## Appendix: One-mode model of gate injection through a blocking layer

### Premises

In a planar charge-trap cell with uniform injection, the tunnel-oxide field and the stored sheet charge fix the displacement $D$ in the blocking layer through Gauss's law. Blocking layers are therefore compared at equal $D$. The layer is taken to be homogeneous and uncharged, with relative permittivity $\varepsilon_b$. Its field has magnitude $F=D/(\varepsilon_0\varepsilon_b)$ and drives electrons out of the gate.

The gate ($x<0$) is at zero temperature and has a parabolic band with mass $m_g$ and Fermi energy $E_F=\hbar^2k^2/2m_g$. The layer ($x>0$) has a single effective mass $m_b$, and the image potential is omitted. Measured from the gate Fermi level, its conduction-band edge is

$$U(x)=\phi_b-qFx=qF(w-x),\qquad w=\frac{\varepsilon_0\varepsilon_b\phi_b}{qD},$$

where $q$ is the elementary charge and $\phi_b$ the barrier energy. The ramp is continued to infinity, so the model describes a layer thicker than $w$ with no reflection from its far side.

A filled state lying $\delta$ below the Fermi level, with conserved transverse wave number $k_\parallel$, meets the barrier $\phi_b+\delta+\hbar^2k_\parallel^2/2m_b$. We keep the one mode with the lowest barrier, $\delta=k_\parallel=0$.

### Closed-form solution

In the gate, $\psi=e^{ikx}+re^{-ikx}$. With $\ell=(\hbar^2/2m_bqF)^{1/3}$ and $\xi=(w-x)/\ell$, the Schrödinger equation in the layer becomes the Airy equation $d^2\psi/d\xi^2=\xi\psi$. Its outgoing solution is

$$\psi=Cf(\xi),\qquad f=\mathrm{Bi}+i\,\mathrm{Ai}.$$

The Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$ gives the transmitted flux $\hbar|C|^2/(\pi m_b\ell)$, while the incident flux is $\hbar k/m_g$.

We require continuity of $\psi$ and $m^{-1}d\psi/dx$ at the interface, where $\xi=z\equiv w/\ell$:

$$1+r=Cf(z),\qquad 1-r=isCf'(z),\qquad s=\frac{m_g}{m_bk\ell}.$$

Adding these gives $C=2/(f+isf')$, and the transmission is $T=s|C|^2/\pi$. Writing $s=\eta/\sqrt z$, we obtain

$$\frac1T=\frac12+\frac{\pi}{4}\left[\frac{\sqrt z}{\eta}\left(\mathrm{Ai}^2+\mathrm{Bi}^2\right)+\frac{\eta}{\sqrt z}\left(\mathrm{Ai}'^2+\mathrm{Bi}'^2\right)\right],\tag{1}$$

with all Airy functions evaluated at $z$. Two numbers thus determine $T$. One is the interface parameter $\eta=\sqrt{m_g\phi_b/(m_bE_F)}$, which is independent of $D$. The other is $z$, or equivalently

$$S\equiv\frac43z^{3/2}=\frac{4\sqrt2\,\varepsilon_0}{3\hbar q}\,\frac{M}{D},\qquad M=\varepsilon_b\sqrt{m_b}\,\phi_b^{3/2}.\tag{2}$$

For large $S$, the terms in $\mathrm{Ai}$ and $\mathrm{Ai}'$ decay exponentially, and

$$\mathrm{Bi}^2\simeq\frac{e^{S}}{\pi\sqrt z}\left(1+\frac{5}{18S}\right),\qquad \mathrm{Bi}'^2\simeq\frac{\sqrt z\,e^{S}}{\pi}\left(1-\frac{7}{18S}\right).$$

Equation (1) then becomes

$$T=Pe^{-S}\left[1+\frac{7\eta^2-5}{18(1+\eta^2)S}+O(S^{-2})\right],\qquad P=\frac{4\eta}{1+\eta^2}.\tag{3}$$

### Comparison with the general statement

The Fowler–Nordheim exponent is the WKB integral across a triangular barrier,

$$\frac2\hbar\int_0^w\sqrt{2m_bU(x)}\,dx=\frac{4\sqrt{2m_b}\,\phi_b^{3/2}}{3\hbar qF}=S.$$

It coincides with the exponent of the one-mode solution and is proportional to $M/D$. Let the subscript $r$ denote the SiO₂ reference layer, and define $R=M/M_r$. At equal $D$, Eq. (3) gives

$$\ln\frac{T}{T_r}=-(R-1)S_r+\ln\frac{P}{P_r}+O(S_r^{-1}).\tag{4}$$

As $S_r\to\infty$, the ratio $T/T_r$ vanishes for $R>1$, tends to $P/P_r$ for $R=1$, and diverges for $R<1$. Hence replacing SiO₂ suppresses injection to exponential accuracy if and only if $M>M_r$.

The triangular barrier is a premise of this criterion. For a thickness $t_b<w$, the WKB integral ends at $t_b$ and equals $S[1-(1-t_b/w)^{3/2}]$, which is not fixed by $M/D$ alone.

### Numbers for a model silicate

Let $y$ be the hafnium fraction of the cations in a model hafnium silicate, with the assumed composition dependence

$$\varepsilon_b=\varepsilon_r(1+ay),\qquad \phi_b=\phi_r(1-by),\qquad m_b=m_r(1-by).$$

We assume $\varepsilon_r$ = 4, $\phi_r$ = 3 eV and $m_r$ = 0.5 $m_e$ for the reference, with $m_e$ the free-electron mass. We also assume $a$ = 4, $b$ = 0.6, $m_g=m_e$ and $E_F$ = 5 eV. The results below belong to this model and are not measured properties of the material.

Because $\phi_b/m_b$ is constant, $\eta$ = 1.10 and $P$ = 1.99 hold at every composition. At fixed $D$, the full transmission (1) therefore depends on composition through the single ratio

$$R(y)=(1+ay)(1-by)^2.$$

At $D$ = 0.035 C/m², Eqs. (1) and (2) give:

| $y$ | $\varepsilon_b$ | $\phi_b$ (eV) | $w$ (nm) | $R$ | $S$ | $T$ | $T/(Pe^{-S})$ |
|---|---|---|---|---|---|---|---|
| 0 | 4 | 3 | 3.04 | 1 | 25.4 | 1.87 × 10⁻¹¹ | 1.0034 |
| 0.5 | 12 | 2.1 | 6.38 | 1.47 | 37.3 | 1.22 × 10⁻¹⁶ | 1.0023 |
| 1 | 20 | 1.2 | 6.07 | 0.800 | 20.3 | 3.00 × 10⁻⁹ | 1.0043 |

The leading term of Eq. (3) reproduces Eq. (1) to within one percent in each row. The intermediate composition lowers the transmission by a factor of 1.5 × 10⁵. The composition $y=1$ raises it by a factor of 160, although its permittivity is the highest.

Since $dR/dy=(1-by)(a-2b-3aby)$, the figure of merit peaks at $y_*$, and it returns to its reference value at $y_c$, where

$$y_*=\frac{a-2b}{3ab},\qquad y_c=\frac{2a-b-\sqrt{b^2+4ab}}{2ab}.$$

Numerically, $y_*$ = 0.389, $R(y_*)$ = 1.50 and $y_c$ = 0.884. At $y_c$ both $z$ and $\eta$ equal their reference values, so Eq. (1) gives $T=T_r$ at every $D$. By Eq. (4), the model silicate suppresses gate injection to exponential accuracy for $0<y<y_c$.

The curves of $T/T_r$ against $y$ all cross unity at the same composition, $y_c$ = 0.884, beyond which the model silicate injects more than the reference. They follow from Eq. (1) at the tabulated $D$ = 0.035 C/m² and at half and twice that value, with $\eta$ = 1.10 throughout. The minimum stays at $y_*$ = 0.389 but becomes shallower as $D$ grows, since the exponent $(R-1)S_r$ in Eq. (4) is proportional to $1/D$.

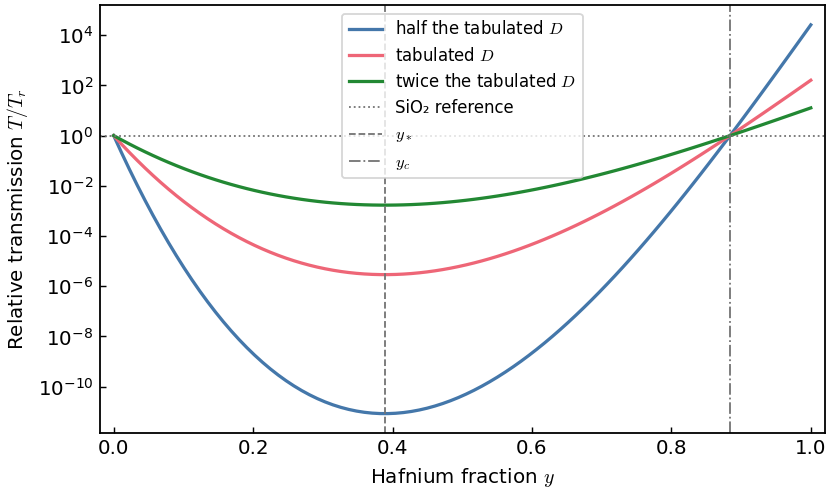

